\section*{Worked problem: hyperfine enhancement of nuclear driving in a neutral donor}

\subsection*{Problem}

A neutral phosphorus-31 donor in silicon is modelled as an electron spin $S=1/2$ and a nuclear spin $I=1/2$ with an isotropic hyperfine coupling $A$ and no relaxation. The assumed parameters are $g_e=2$, $g_n=2.3$ and $A/h=120$~MHz; all numerical results belong to this model.

A static field $B=0.3$~T points along $z$. An antenna adds a linearly polarised field along $x$ with peak amplitude $b=0.1$~mT. The electron spin is up, with projection $m_s=+1/2$ along $z$. With spin operators in units of $\hbar$, the Hamiltonian is
\begin{equation}
H=g_e\mu_B\,\mathbf{B}(t)\cdot\mathbf{S}-g_n\mu_N\,\mathbf{B}(t)\cdot\mathbf{I}+A\,\mathbf{S}\cdot\mathbf{I},
\qquad \mathbf{B}(t)=(b\cos\omega t,\,0,\,B),
\end{equation}
where $\mu_B/h=13.996$~GHz/T and $\mu_N/h=7.6226$~MHz/T.

\begin{enumerate}
\item[(a)] Find the nuclear resonance frequency.
\item[(b)] Derive and evaluate the factor $\eta$ by which the hyperfine coupling multiplies the drive amplitude acting on the nucleus.
\item[(c)] Find the duration of a $\pi$ pulse, which inverts the nuclear spin, and compare it with that for a bare nucleus ($A=0$).
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Levels and resonance.}
Define the Zeeman energies $E_e=g_e\mu_BB$ and $E_n=g_n\mu_NB$. Here $E_e/h=8.398$~GHz and $E_n/h=5.260$~MHz. The Hamiltonian splits into a static part and a drive:
\begin{equation}
H=H_0+\frac{b}{B}\,D\cos\omega t,\qquad
H_0=E_eS_z-E_nI_z+A\,\mathbf{S}\cdot\mathbf{I},\qquad
D=E_eS_x-E_nI_x .
\end{equation}

Write $\uparrow,\downarrow$ for the electron and $\Uparrow,\Downarrow$ for the nucleus. Since $\mathbf{S}\cdot\mathbf{I}=S_zI_z+(S_+I_-+S_-I_+)/2$, the two parallel states are eigenstates of $H_0$. The antiparallel states $|{\uparrow\Downarrow}\rangle$ and $|{\downarrow\Uparrow}\rangle$ have diagonal energies $-A/4\pm\Delta/2$, with $\Delta=E_e+E_n$, and are coupled by the element $A/2$. Diagonalising this $2\times2$ block, with
\begin{equation}
\theta=\frac12\arctan\frac{A}{\Delta},\qquad W=\sqrt{\Delta^2+A^2},
\end{equation}
gives the four eigenstates and their energies:
\begin{equation}
\begin{aligned}
|1\rangle&=|{\uparrow\Uparrow}\rangle, & E_1&=A/4+(E_e-E_n)/2,\\
|2\rangle&=\cos\theta\,|{\uparrow\Downarrow}\rangle+\sin\theta\,|{\downarrow\Uparrow}\rangle, & E_2&=-A/4+W/2,\\
|3\rangle&=\cos\theta\,|{\downarrow\Uparrow}\rangle-\sin\theta\,|{\uparrow\Downarrow}\rangle, & E_3&=-A/4-W/2,\\
|4\rangle&=|{\downarrow\Downarrow}\rangle, & E_4&=A/4-(E_e-E_n)/2.
\end{aligned}
\end{equation}
The mixing angle is $\theta=0.00714$~rad, so we label each state by its dominant electron projection. The nuclear transition for $m_s=+1/2$ connects $|1\rangle$ and $|2\rangle$, at the frequency
\begin{equation}
\begin{aligned}
f_0=\frac{E_1-E_2}{h}&=\frac{A}{2h}-\frac{E_n}{h}-\frac{W-\Delta}{2h}\\
&=(60.00-5.26-0.43)\ \mathrm{MHz}
=54.31\ \mathrm{MHz}.
\end{aligned}
\label{eq:f0}
\end{equation}

\paragraph{(b) Enhancement factor.}
For a bare nucleus, the matrix element of $D$ for a nuclear flip is $-E_n/2$. We define $\eta$ as the matrix element in the donor divided by this value, with the state phases chosen above.

The operator $I_x$ connects $|1\rangle$ to the $\cos\theta$ part of $|2\rangle$, while $S_x$ connects it to the $\sin\theta$ part. Treating the electron-down pair in the same way,
\begin{equation}
\langle1|D|2\rangle=\tfrac12(E_e\sin\theta-E_n\cos\theta),\qquad
\langle4|D|3\rangle=-\tfrac12(E_e\sin\theta+E_n\cos\theta).
\end{equation}
Dividing by $-E_n/2$ gives, for both projections,
\begin{equation}
\eta=\cos\theta-2m_s\,\frac{E_e}{E_n}\sin\theta .
\label{eq:full}
\end{equation}
The small admixture $\sin\theta$ is thus weighted by the large ratio $E_e/E_n=1597$.

Now take $E_e\gg|A|$ and $E_e\gg E_n$; here $E_e/A=70.0$. Then $\cos\theta\simeq1$ and $\sin\theta\simeq A/(2E_e)$. The electron Zeeman energy cancels, leaving
\begin{equation}
\boxed{\eta\simeq1-\frac{m_sA}{g_n\mu_NB}}
\label{eq:eta}
\end{equation}

The same factor follows from the direction of the electron spin. A weak, slow drive ($b\ll B$, $\hbar\omega\ll E_e$) tilts the total field, and the electron follows it adiabatically, so that $\langle S_x\rangle=m_s(b/B)\cos\omega t$. The hyperfine coupling then adds $m_sA(b/B)I_x\cos\omega t$ to the direct term $-g_n\mu_NbI_x\cos\omega t$. Their sum is the direct term multiplied by the factor in Eq.~\eqref{eq:eta}.

For electron spin up,
\begin{equation}
\eta\simeq1-\frac{60.00\ \mathrm{MHz}}{5.260\ \mathrm{MHz}}=-10.4.
\end{equation}
This differs from the unexpanded Eq.~\eqref{eq:full} by 0.077\,\%. The negative sign shows that the hyperfine contribution opposes the direct one and exceeds it; it amounts to a shift of the drive phase by $\pi$. For electron spin down the two contributions add, and $\eta\simeq12.4$.

The step from Eq.~\eqref{eq:full} to Eq.~\eqref{eq:eta} requires $E_e\gg A$, and the plot tests it by showing $|\eta|$ against $B$ at fixed $g_e$, $g_n$ and $A/h=120$~MHz. The expanded form, drawn for electron spin up, follows the full result until $B$ falls towards 4.3~mT, where $E_e=A$; below this field the full result levels off. For electron spin up the direct and hyperfine contributions cancel at $B\simeq A/(2g_n\mu_N)=3.4$~T, where $\eta$ changes sign, and at still higher fields both projections approach the bare value $\eta=1$.

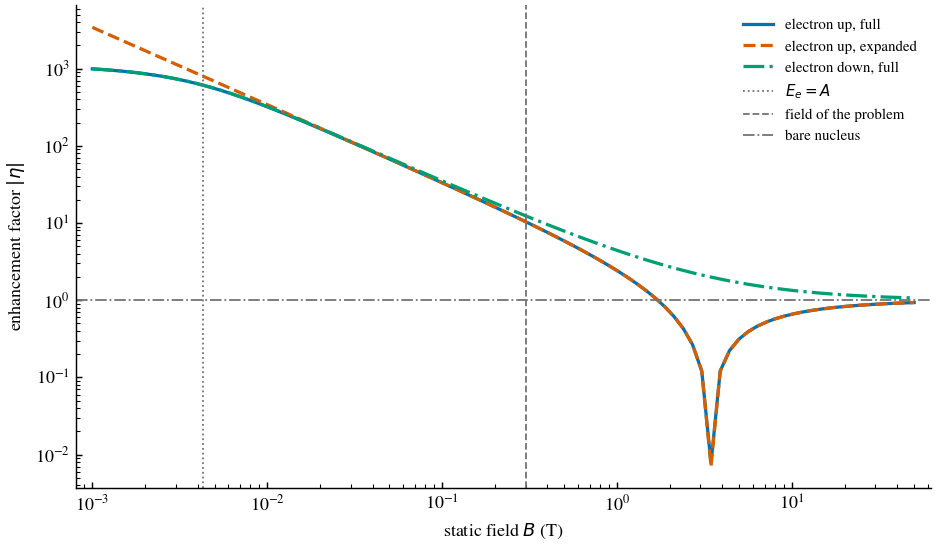

\paragraph{(c) Pulse duration.}
Set $\omega=2\pi f_0$. We keep the pair $|1\rangle,|2\rangle$, on the premise that the drive is weak and far below the electron resonance: here $B/b=3000$ and $E_e/(hf_0)=155$. The drive has no diagonal elements, and it couples the pair through $-\tfrac12\eta g_n\mu_Nb\cos\omega t$.

The rotating-wave approximation keeps the resonant half of $\cos\omega t=(e^{i\omega t}+e^{-i\omega t})/2$. The coupling in the rotating frame then has magnitude $|\eta|g_n\mu_Nb/4$, which we write as $hf_R/2$. The probability of a nuclear flip after time $t$ is
\begin{equation}
P(t)=\sin^2(\pi f_Rt),\qquad f_R=|\eta|\,\frac{g_n\mu_Nb}{2h},
\end{equation}
provided that the Rabi frequency satisfies $f_R\ll f_0$. With $\eta$ from Eq.~\eqref{eq:eta},
\begin{equation}
f_R=\tfrac12\times10.41\times17.53\ \mathrm{MHz/T}\times0.1\ \mathrm{mT}=9.12\ \mathrm{kHz},
\end{equation}
which meets that condition. The first complete inversion occurs at
\begin{equation}
t_\pi=\frac{1}{2f_R}=54.8\ \mu\mathrm{s}.
\end{equation}
The last term of Eq.~\eqref{eq:f0} is 47 times $f_R$, so the carrier frequency has to include it for the pulse to be resonant.

A bare nucleus, driven with the same amplitude at its own resonance $E_n/h$, has $\eta=1$, $f_R=0.877$~kHz and $t_\pi=570\ \mu$s. The neutral donor with electron spin up is therefore inverted 10.4 times faster. For equal pulse durations, and an antenna whose power is proportional to $b^2$ with the same coefficient at both frequencies, it needs less power by a factor $\eta^2=108$.